\section*{Humidity exponent of leakage through a BET water film}

\subsection*{1. Premises and conventions}

An insulating surface between two biased conductors is in contact with water vapour of partial pressure $p$. Surface and vapour share one temperature $T$. The relative humidity (RH) is written as a fraction,
\begin{equation}
x=\frac{p}{p_0},\qquad 0<x<1,
\end{equation}
where $p_0$ is the saturation pressure at $T$. Logarithms are natural. Derivatives with respect to $x$ are taken at fixed temperature, bias and geometry.

\begin{description}
\item[P1 (sites).] The surface consists of equivalent, independent adsorption sites. Each carries a stack of $i=0,1,2,\dots$ water molecules, with no upper limit on $i$. The fraction of sites with height $i$ is $f_i$.
\item[P2 (equilibrium).] A stack gains or loses one molecule at a time, at its top. The rate of gain is proportional to $p$; the rate of loss is independent of $p$. The film is in equilibrium with the vapour, and the current does not disturb this equilibrium.
\item[P3 (layers).] The first molecule of a stack has its own equilibrium constant of binding. Every further molecule binds as in liquid water.
\item[P4 (conduction).] The film is a uniform ohmic sheet and is the sole leakage path. Its sheet conductance is proportional to the $m$-th power of the mean stack height. The prefactor and the exponent $m>0$ depend on neither humidity nor time.
\item[P5 (failure).] A fixed fraction of the leakage current drives an electrode reaction. Failure occurs when a fixed amount of metal has reacted. Neither the fraction nor the amount depends on humidity.
\end{description}

P1--P3 define the Brunauer--Emmett--Teller (BET) model. The results on leakage hold under P1--P4; those on lifetime need P5 as well.

\subsection*{2. Coverage}

Let $a_i p$ be the rate at which a stack of height $i-1$ gains a molecule, and $b_i$ the rate at which a stack of height $i$ loses one. By P2 each step is in detailed balance with its reverse:
\begin{equation}
a_i\,p\,f_{i-1}=b_i f_i
\quad\Longrightarrow\quad
f_i=K_i\,p\,f_{i-1},\qquad K_i=\frac{a_i}{b_i}.
\label{eq:balance}
\end{equation}
By P3 all $K_i$ with $i\ge2$ have one value $K_L$, that of the liquid. On the liquid, gain and loss balance at $p=p_0$, so $K_Lp_0=1$ and $K_Lp=x$. Define the BET constant
\begin{equation}
C=\frac{K_1}{K_L}>0 ,
\end{equation}
which is independent of $x$. Then $f_1=Cxf_0$, and $f_i=xf_{i-1}$ for $i\ge2$. By induction,
\begin{equation}
f_i=C\,x^i f_0\qquad(i\ge1).
\label{eq:fi}
\end{equation}

For $0<x<1$ the geometric series converges and may be differentiated term by term. Applying $x\,d/dx$ once and then again gives
\begin{equation}
\sum_{i=1}^{\infty}x^i=\frac{x}{1-x},\qquad
\sum_{i=1}^{\infty}i\,x^i=\frac{x}{(1-x)^2},\qquad
\sum_{i=1}^{\infty}i^2x^i=\frac{x(1+x)}{(1-x)^3}.
\label{eq:sums}
\end{equation}
The fractions add up to one. With the first sum,
\begin{equation}
f_0\left[1+\frac{Cx}{1-x}\right]=1
\quad\Longrightarrow\quad
f_0=\frac{1-x}{1+(C-1)x}.
\label{eq:f0}
\end{equation}
The denominator equals $(1-x)+Cx$ and is therefore positive.

The coverage $\theta$ is the mean stack height, that is, the amount of adsorbed water in monolayers. With the second sum,
\begin{equation}
\theta=\sum_{i=1}^{\infty}i f_i
=Cf_0\,\frac{x}{(1-x)^2}
=\frac{Cx}{(1-x)\,[1+(C-1)x]}.
\label{eq:bet}
\end{equation}
This is the BET isotherm.

\subsection*{3. Leakage and its local exponent}

By P4 the sheet conductance is
\begin{equation}
\sigma_s=\sigma_1\theta^m ,
\end{equation}
where $\sigma_1$ is its value at a mean coverage of one monolayer. Take a rectangular strip of film between parallel electrode edges of length $w$, a distance $L$ apart, at a voltage $V>0$. The field is $V/L$ and the current per unit edge length is $\sigma_sV/L$. Hence
\begin{equation}
I(x)=\frac{w}{L}\,V\sigma_1\,\theta(x)^m .
\label{eq:current}
\end{equation}

Define the local humidity exponent as the slope of the current against humidity on logarithmic axes:
\begin{equation}
n(x)=\frac{d\ln I}{d\ln x}=\frac{x}{I}\,\frac{dI}{dx}.
\label{eq:def}
\end{equation}
For a pure power law this returns the power. The factor $wV\sigma_1/L$ is independent of $x$ and drops out, so
\begin{equation}
n=m\,\nu,\qquad \nu=\frac{d\ln\theta}{d\ln x}.
\end{equation}
The logarithm of \eqref{eq:bet} is
\begin{equation}
\ln\theta=\ln C+\ln x-\ln(1-x)-\ln[1+(C-1)x].
\end{equation}
Apply $x\,d/dx$ term by term:
\begin{equation}
\nu=1+\frac{x}{1-x}-\frac{(C-1)x}{1+(C-1)x}.
\label{eq:three}
\end{equation}
The first two terms add up to $1/(1-x)$. The result is
\begin{equation}
\boxed{\,n(x)=m\left[\frac{1}{1-x}-\frac{(C-1)x}{1+(C-1)x}\right]}
\label{eq:n}
\end{equation}
The exponent depends on $m$, $C$ and $x$, and not on bias, geometry or $\sigma_1$. The ratio of the exponents at two humidities is independent of $m$ too.

Combining instead the first and third terms of \eqref{eq:three} gives
\begin{equation}
\nu=\frac{x}{1-x}+\frac{1}{1+(C-1)x}.
\label{eq:nu}
\end{equation}
Both terms are positive, so the leakage rises strictly with humidity.

The exponent also measures the spread of the stack heights. Put $Z=1/f_0=1+C\sum_{i\ge1}x^i$. Then $\theta=(x/Z)\,dZ/dx$, and a second application of $x\,d/dx$ gives
\begin{equation}
x\,\frac{d\theta}{dx}=\langle i^2\rangle-\theta^2,
\qquad \langle i^2\rangle=\sum_{i=1}^{\infty}i^2f_i .
\end{equation}
The third sum in \eqref{eq:sums} yields $\langle i^2\rangle=\theta\,(1+x)/(1-x)$. Dividing by $\theta$,
\begin{equation}
\nu=\frac{\langle i^2\rangle-\theta^2}{\theta}=\frac{1+x}{1-x}-\theta .
\label{eq:var}
\end{equation}
Thus $n$ is $m$ times the ratio of the variance of the stack height to its mean.

\subsection*{4. Dependence of the exponent on humidity}

\paragraph{Limits.} From \eqref{eq:nu},
\begin{equation}
\lim_{x\to0}n=m,\qquad \lim_{x\to1}\,(1-x)\,n=m .
\end{equation}
The exponent starts at $m$ and diverges as $m/(1-x)$ towards saturation, for every $C>0$. Since $1+(C-1)x>Cx$, equation \eqref{eq:nu} also gives the bounds
\begin{equation}
\frac{mx}{1-x}<n<\frac{mx}{1-x}+\frac{m}{Cx}.
\label{eq:bounds}
\end{equation}

\paragraph{Slope.} Differentiate \eqref{eq:nu}:
\begin{equation}
\frac{d\nu}{dx}=\frac{1}{(1-x)^2}-\frac{C-1}{[1+(C-1)x]^2}.
\label{eq:slope}
\end{equation}

\paragraph{No interval of constant exponent.} Suppose $n$ were constant on some interval. Then \eqref{eq:slope} would vanish there, so that
\begin{equation}
[1+(C-1)x]^2=(C-1)(1-x)^2 .
\end{equation}
Two polynomials that agree on an interval have equal coefficients. The constant terms require $C=2$. The linear terms require $2(C-1)=-2(C-1)$, that is, $C=1$. These contradict each other. For no value of $C$ is the leakage a pure power of $x$ on any interval.

\paragraph{Case $C\le2$.} For $C\le1$ the subtracted term in \eqref{eq:slope} is zero or negative. For $1<C\le2$ it is less than one, while the first term exceeds one. In both cases $n$ rises strictly on $0<x<1$.

\paragraph{Case $C>2$.} Put $s=\sqrt{C-1}>1$. Over a common denominator, the numerator of \eqref{eq:slope} is a difference of squares:
\begin{equation}
\frac{d\nu}{dx}
=\frac{[s(s+1)x-(s-1)]\,[1+s^2x+s(1-x)]}{(1-x)^2(1+s^2x)^2}.
\end{equation}
The second bracket and the denominator are positive. The first bracket changes sign once, from negative to positive, at
\begin{equation}
x_*=\frac{s-1}{s(s+1)}.
\label{eq:xstar}
\end{equation}
So $n$ has a single minimum. There
\begin{equation}
\frac{x_*}{1-x_*}=\frac{s-1}{s^2+1},\qquad
\frac{1}{1+s^2x_*}=\frac{s+1}{s^2+1},
\end{equation}
and \eqref{eq:nu} gives
\begin{equation}
n_{\min}=\frac{2ms}{s^2+1}=\frac{2m\sqrt{C-1}}{C}.
\label{eq:nmin}
\end{equation}
Set $x_*=0$ for $C\le2$. With this convention $n$ rises strictly on $x_*<x<1$ for every $C$.

\subsection*{5. Lifetime and the Peck exponent}

Let $\eta$ be the fraction of the current that drives the reaction, $N$ the amount of metal in moles whose reaction causes failure, and $z$ the number of electrons per metal atom. By Faraday's law, with $F$ the Faraday constant, the total charge passed at failure is $Q_f=zFN/\eta$. By P5 it is independent of humidity. At constant humidity the current \eqref{eq:current} is constant in time, so the time to failure is
\begin{equation}
t_f(x)=\frac{Q_f}{I(x)}=\frac{Q_fL}{wV\sigma_1}\,\theta(x)^{-m},
\qquad
-\frac{d\ln t_f}{d\ln x}=n(x).
\label{eq:life}
\end{equation}

Peck's law is the form
\begin{equation}
t_P=A\,x^{-n_P}\exp\!\left(\frac{E_a}{k_BT}\right),
\end{equation}
with constant prefactor $A$, humidity exponent $n_P$ and activation energy $E_a$; $k_B$ is the Boltzmann constant. At fixed $T$ it has $-d\ln t_P/d\ln x=n_P$. Agreement with \eqref{eq:life} over an interval would require $n(x)=n_P$ throughout that interval, which Section 4 excludes. A constant Peck exponent is therefore local: it can match the slope at one humidity, or the mean slope between two.

\paragraph{Matching at two humidities.} Take a use humidity $x_u$ and a higher test humidity $x_t$, at the same temperature. By \eqref{eq:life} the acceleration factor is
\begin{equation}
\mathrm{AF}=\frac{t_f(x_u)}{t_f(x_t)}
=\left[\frac{\theta(x_t)}{\theta(x_u)}\right]^m
=\exp\int_{x_u}^{x_t}n(x)\,\frac{dx}{x}.
\label{eq:af}
\end{equation}
The power law through both points, called the chord law here, is
\begin{equation}
t_{\mathrm{ch}}(x)=t_f(x_t)\left(\frac{x}{x_t}\right)^{-\bar n},
\qquad
\bar n=\frac{\ln\mathrm{AF}}{\ln(x_t/x_u)}.
\label{eq:chord}
\end{equation}
By \eqref{eq:af}, $\bar n$ is the average of $n$ over $\ln x$ between the two humidities. For $x_u\ge x_*$ the integrand $n$ rises strictly, so
\begin{equation}
n(x_u)<\bar n<n(x_t).
\label{eq:order}
\end{equation}
The curvature of the lifetime on logarithmic axes follows from \eqref{eq:slope}:
\begin{equation}
\kappa(x)=-\frac{d^2\ln t_f}{d(\ln x)^2}
=mx\left[\frac{1}{(1-x)^2}-\frac{C-1}{[1+(C-1)x]^2}\right].
\label{eq:kappa}
\end{equation}
It is positive for $x>x_*$, so there $\ln t_f$ is a strictly concave function of $\ln x$. Such a function lies above a chord between the end points and below its extension outside them. For $x_u\ge x_*$ and within $x_*<x<1$, the chord law thus underestimates the lifetime between $x_u$ and $x_t$ and overestimates it outside.

\paragraph{Matching at one humidity.} The power law with the value and slope of \eqref{eq:life} at $x_t$, called the tangent law here, is
\begin{equation}
t_{\mathrm{tan}}(x)=t_f(x_t)\left(\frac{x}{x_t}\right)^{-n_t},
\qquad n_t=n(x_t).
\label{eq:tangent}
\end{equation}
Its error is the ratio $\rho=t_{\mathrm{tan}}/t_f$. Integrating the slope in \eqref{eq:life} from $x_t$ to $x$,
\begin{equation}
\ln\rho(x)=m\ln\frac{\theta(x)}{\theta(x_t)}-n_t\ln\frac{x}{x_t}
=\int_{x_t}^{x}\left[n(x')-n_t\right]\frac{dx'}{x'}.
\label{eq:rho}
\end{equation}
Let $x$ and $x_t$ both exceed $x_*$. For $x>x_t$ the integrand is positive. For $x<x_t$ it is negative and the limits are reversed. So $\rho>1$ on both sides, and $\rho$ grows with distance from $x_t$: the tangent law overestimates the lifetime.

With $u=\ln(x/x_t)$, the expansion of \eqref{eq:rho} has no constant or linear term:
\begin{equation}
\ln\rho=\tfrac12\,\kappa(x_t)\,u^2+O(u^3).
\end{equation}
For a tolerance $\varepsilon$, the condition $\rho\le1+\varepsilon$ becomes, to this order,
\begin{equation}
|u|\le\sqrt{\frac{2\ln(1+\varepsilon)}{\kappa(x_t)}}.
\label{eq:window}
\end{equation}

\subsection*{6. Illustration: a silicon nitride surface at 85\% RH}

Model a silicon nitride passivation surface between two biased metal lines by P1--P5, with an assumed BET constant $C=10$ and an assumed conduction exponent $m=2$. All values below are those of this model. The test humidity is $x_t=0.85$ and the use humidity is $x_u=0.5$, at the same temperature.

At the test humidity, \eqref{eq:bet} gives $\theta=6.55$ monolayers, and \eqref{eq:n} gives
\begin{equation}
n_t=m\,(6.667-0.884)=5.782\,m=11.6.
\end{equation}
The bounds \eqref{eq:bounds} are $11.33<n_t<11.57$. At the use humidity the exponent is $n(x_u)=2.36$. By \eqref{eq:xstar} and \eqref{eq:nmin} its minimum is $n_{\min}=1.20$, at $x_*=0.167$. Both humidities lie above $x_*$, so the inequalities of Section 5 apply.

The coverage at the use humidity is $1.82$ monolayers. Equations \eqref{eq:af} and \eqref{eq:chord} give
\begin{equation}
\mathrm{AF}=13.0,\qquad \bar n=4.83,
\end{equation}
and $\bar n$ lies between the two local exponents, as \eqref{eq:order} requires. The table compares the model lifetime with the two power laws; all three are divided by $t_f(x_t)$.

\begin{center}
\begin{tabular}{cccccc}
\hline
RH (\%) & $\theta$ & $n$ & model & chord law & tangent law\\
\hline
50 & 1.82 & 2.36 & 13.0 & 13.0 & 462\\
70 & 3.20 & 4.94 & 4.20 & 2.55 & 9.44\\
85 & 6.55 & 11.6 & 1 & 1 & 1\\
90 & 9.89 & 18.2 & 0.439 & 0.759 & 0.516\\
\hline
\end{tabular}
\end{center}

The chord law falls below the model at 70\% RH and exceeds it at 90\% RH. The tangent law exceeds the model in every row except that of the matching point.

The plot compares the model lifetime with the chord and tangent laws across the humidity range, for $C=10$ and $m=2$, with all three divided by $t_f(x_t)$ and shown on a logarithmic scale. The chord law meets the model at $x_u=0.5$ and $x_t=0.85$, and lies below it between these humidities and above it outside them. The tangent law touches the model only at $x_t$ and exceeds it on both sides, by a factor that grows with distance from $x_t$.

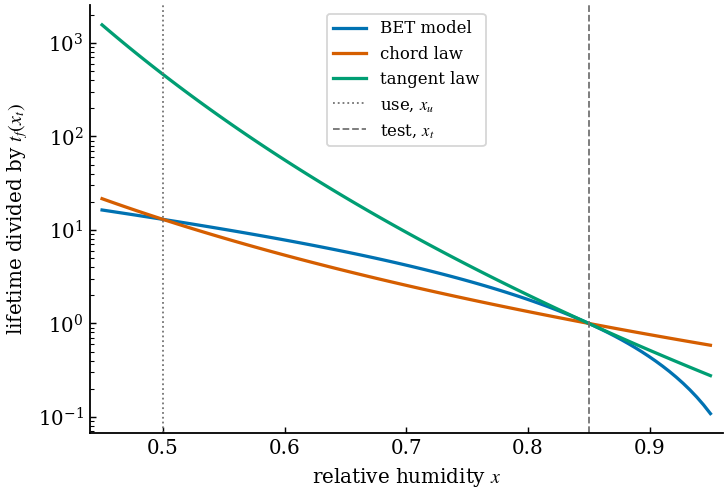

By \eqref{eq:kappa} the curvature at the test point is $\kappa(x_t)=75.4$. For a tolerance $\varepsilon=0.1$, the second-order estimate \eqref{eq:window} gives a window from 80.8\% to 89.4\% RH. Solving $\rho=1+\varepsilon$ numerically from \eqref{eq:rho} gives 80.4\% to 88.9\% RH. Within this window the constant exponent $n_t=11.6$ reproduces the model lifetime to 10\%. Carried down to 50\% RH, it predicts an acceleration factor of 462 in place of 13.0, and so overestimates the lifetime by a factor of 35.6.